Dear colleague,

A metal gate cuts off the Coulomb interaction in a two-dimensional layer and makes its plasmon acoustic. One gate and two gates give different laws, and your bilayer graphene between two graphite gates needs the second. Both are derived below from the same boundary-value problem.

## Premises and conventions

- The layer is a sheet of zero thickness at $z=0$. A single gate lies at $z=-d$; a symmetric pair lies at $z=\pm d$.
- The gates are perfect conductors held at fixed voltages. Retardation is neglected.
- An isotropic dielectric of constant $\varepsilon$ fills the space between the gates or, for a single gate, the whole half-space $z>-d$.
- $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$, so two electrons in the unbounded dielectric repel with energy $e^2/(\varepsilon r)$.
- In-plane transforms are $f(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$, with $q=|\mathbf q|$.

## The interaction in wavevector space

Put one electron at the origin and let $U(\mathbf r,z)$ be the potential energy that it, together with the charge it induces on the gates, gives to a second electron. Poisson's equation becomes, after the in-plane transform,

$$\left(\partial_z^2-q^2\right)U(q,z)=-\frac{4\pi e^2}{\varepsilon}\,\delta(z).$$

The fixed gate voltages contribute a potential independent of the electron's position in the plane. The induced part therefore obeys $U=0$ on each gate. The interaction within the layer is $v(q)=U(q,0)$. The energy of each electron with its own image charge does not depend on its in-plane position and drops out of the forces in the layer.

Away from $z=0$ the solutions are combinations of $e^{\pm qz}$. On a side with a gate, the one that vanishes there and equals $v(q)$ at the layer is

$$U=v(q)\,\frac{\sinh[q(d-|z|)]}{\sinh(qd)}.$$

On an open side, the bounded solution is $U=v(q)e^{-q|z|}$. The outward slopes at the layer are $-q\,v\coth(qd)$ and $-q\,v$, respectively. Integrating Poisson's equation across $z=0$ shows that the two outward slopes add up to $-4\pi e^2/\varepsilon$.

**One gate.** The condition is $q\,v_1[1+\coth(qd)]=4\pi e^2/\varepsilon$. Since $1+\coth x=e^{x}/\sinh x$, its inverse is $e^{-x}\sinh x=(1-e^{-2x})/2$, and

$$v_1(q)=\frac{2\pi e^2}{\varepsilon q}\left(1-e^{-2qd}\right).$$

**Two gates.** The condition is $2q\,v_2\coth(qd)=4\pi e^2/\varepsilon$, hence

$$v_2(q)=\frac{2\pi e^2}{\varepsilon q}\tanh(qd).$$

For $qd\ll1$ the expansions are

$$v_1=\frac{4\pi e^2d}{\varepsilon}\,(1-qd+\dots),\qquad v_2=\frac{2\pi e^2d}{\varepsilon}\left(1-\frac{q^2d^2}{3}+\dots\right).$$

Both are finite at $q=0$, and the second gate halves the limit.

## The interaction in real space

For one gate, take the second electron at height $z>0$, where $U(q,z)=v_1(q)e^{-qz}$. The angular integral of the inverse transform gives a Bessel function:

$$U(r,z)=\frac{e^2}{\varepsilon}\int_0^\infty dq\,J_0(qr)\,e^{-qz}\left(1-e^{-2qd}\right).$$

With $\int_0^\infty dq\,J_0(qr)e^{-qa}=1/\sqrt{r^2+a^2}$ for $a>0$, and then $z\to0$ at fixed $r>0$,

$$v_1(r)=\frac{e^2}{\varepsilon}\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right).$$

The second term is the image charge at distance $2d$. For $r\gg d$ one has $1/\sqrt{r^2+4d^2}=(1/r)(1-2d^2/r^2+\dots)$. The $1/r$ terms cancel, leaving

$$v_1(r)\to\frac{2e^2d^2}{\varepsilon r^3}.$$

For two gates, expand $U(\mathbf r,z)$ in functions of $z$ that vanish at $\pm d$. The odd ones vanish at $z=0$ and are not excited. The even ones are $\cos(\kappa_kz/d)$ with $\kappa_k=(k+\tfrac12)\pi$, $k=0,1,2,\dots$, and the integral of their square over the gap is $d$. Thus $\delta(z)=d^{-1}\sum_k\cos(\kappa_kz/d)$ within the even functions, and each coefficient $u_k(\mathbf r)$ obeys

$$\left(\nabla_{\mathbf r}^2-\frac{\kappa_k^2}{d^2}\right)u_k=-\frac{4\pi e^2}{\varepsilon d}\,\delta^2(\mathbf r).$$

The decaying solution of $(-\nabla_{\mathbf r}^2+a^2)w=\delta^2(\mathbf r)$ is $w=K_0(ar)/2\pi$. Summing the modes at $z=0$ gives, for $r>0$,

$$v_2(r)=\frac{2e^2}{\varepsilon d}\sum_{k=0}^\infty K_0\!\left(\frac{\kappa_kr}{d}\right).$$

At $r\gg d$ the $k=0$ term dominates, because the others decay with larger exponents. Using $K_0(x)\to\sqrt{\pi/2x}\,e^{-x}$,

$$v_2(r)\to\frac{2e^2}{\varepsilon\sqrt{rd}}\,e^{-\pi r/2d}.$$

The second gate thus replaces the $r^{-3}$ tail by an exponential one with decay length $2d/\pi$.

At large $r$ the two-gate interaction falls along a nearly straight line on the logarithmic energy scale, ever further below the one-gate curve. The plot shows both, with the ungated $e^2/(\varepsilon r)$ for comparison, at your gate distance $d$ = 30 nm and an assumed dielectric constant $\varepsilon$ = 4.

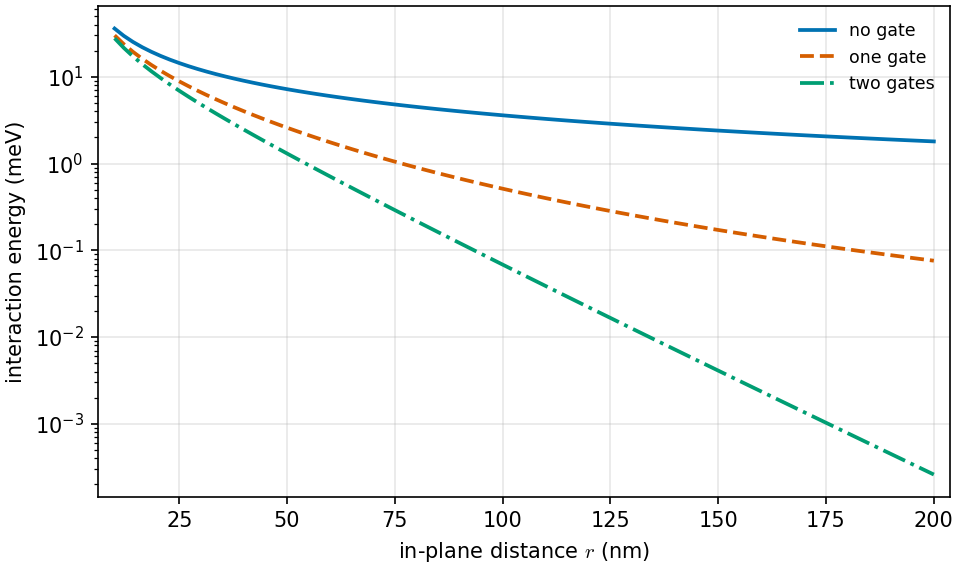

## The plasmon

Now take electrons of density $n$ in one parabolic band of mass $m$ with spin-valley degeneracy $\nu$, at zero temperature. Collisions, interband transitions, exchange and correlation are left out, so each electron feels the mean potential energy $\Phi=v(q)\,\delta n$. For $q\ll k_F$ the motion is semiclassical.

Let the distribution be $f_0(E)+\delta f$, with $\delta f\propto e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. The linearised collisionless kinetic equation is

$$(\omega-\mathbf q\cdot\mathbf v)\,\delta f=-\frac{df_0}{dE}\,(\mathbf q\cdot\mathbf v)\,\Phi .$$

At zero temperature $-df_0/dE=\delta(E-E_F)$. Summing over states therefore gives the density of states $N_F=\nu m/(2\pi\hbar^2)$ times an average over the direction of $\mathbf v$. With $x=\omega/(v_Fq)>1$,

$$\delta n=N_F\Phi\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{\cos\theta}{x-\cos\theta}
=N_F\Phi\left(\frac{x}{\sqrt{x^2-1}}-1\right).$$

Insert $\Phi=v(q)\delta n$ and define $G=N_Fv(q)$. A free oscillation requires

$$\frac{x}{\sqrt{x^2-1}}=\frac{1+G}{G}.$$

Squaring gives $x^2[(1+G)^2-G^2]=(1+G)^2$, so

$$\omega=v_Fq\,\frac{1+G}{\sqrt{1+2G}}.$$

This root satisfies $x>1$ for every $G>0$, since $(1+G)^2>1+2G$. No electron then meets the resonance $\mathbf q\cdot\mathbf v=\omega$, and the mode is undamped within the model.

To expose the large-$G$ limit, divide out the fraction:

$$\frac{(1+G)^2}{1+2G}=\frac G2+\frac34+\frac1{4(1+2G)}.$$

The density is $n=\nu k_F^2/(4\pi)$ and $v_F=\hbar k_F/m$, so $N_Fv_F^2/2=n/m$. Therefore

$$\omega^2=\frac{n\,v(q)}{m}\,q^2+v_F^2q^2\left[\frac34+\frac1{4(1+2G)}\right].$$

For $qd\ll1$, $v(q)$ tends to the constant $v(0)$, and the mode is acoustic, $\omega=sq$, with

$$s^2=s_0^2+v_F^2\left[\frac34+\frac1{4(1+2G_0)}\right],\qquad s_0^2=\frac{n\,v(0)}{m},\qquad G_0=N_Fv(0).$$

The bracket lies between $3/4$ and $1$. When $s\gg v_F$ the second term can be dropped, and $s\simeq s_0$:

$$s_0^2=\frac{4\pi ne^2d}{\varepsilon m}\ \text{(one gate)},\qquad s_0^2=\frac{2\pi ne^2d}{\varepsilon m}\ \text{(two gates)}.$$

At equal $n$, $d$, $\varepsilon$ and $m$, adding the second gate lowers $s_0$ by a factor $\sqrt2$.

## Numbers for your geometry

Take two gates at $d$ = 30 nm from the bilayer, an electron density of 10¹² cm$^{-2}$ and a plasmon wavelength of 3 μm. The model needs three assumed parameters: a dielectric constant $\varepsilon$ = 4, a band mass of 0.04 free-electron masses and a degeneracy $\nu$ = 4. The results below are those of this model.

| Quantity | Value |
|---|---|
| Decay length of the interaction, $2d/\pi$ | 19.1 nm |
| $qd$ | 0.0628 |
| $q/k_F$ | 0.0118 |
| Fermi velocity $v_F$ | 5.13 × 10⁵ m/s |
| Coupling $G_0$ | 22.7 |
| Limiting speed $s_0$ | 1.73 × 10⁶ m/s |
| Speed $s$ with the Fermi-velocity term | 1.78 × 10⁶ m/s |
| Frequency $s/\lambda$ from the acoustic law | 0.5946 THz |
| Frequency from the dispersion with $v_2(q)$ | 0.5943 THz |

Here $s/v_F$ is 3.48, and the term in $v_F^2$ raises the speed by 3.3 percent above $s_0$. For this density and spacing, the two-gate formula for $s_0$ therefore gives the model's plasmon speed to within that margin.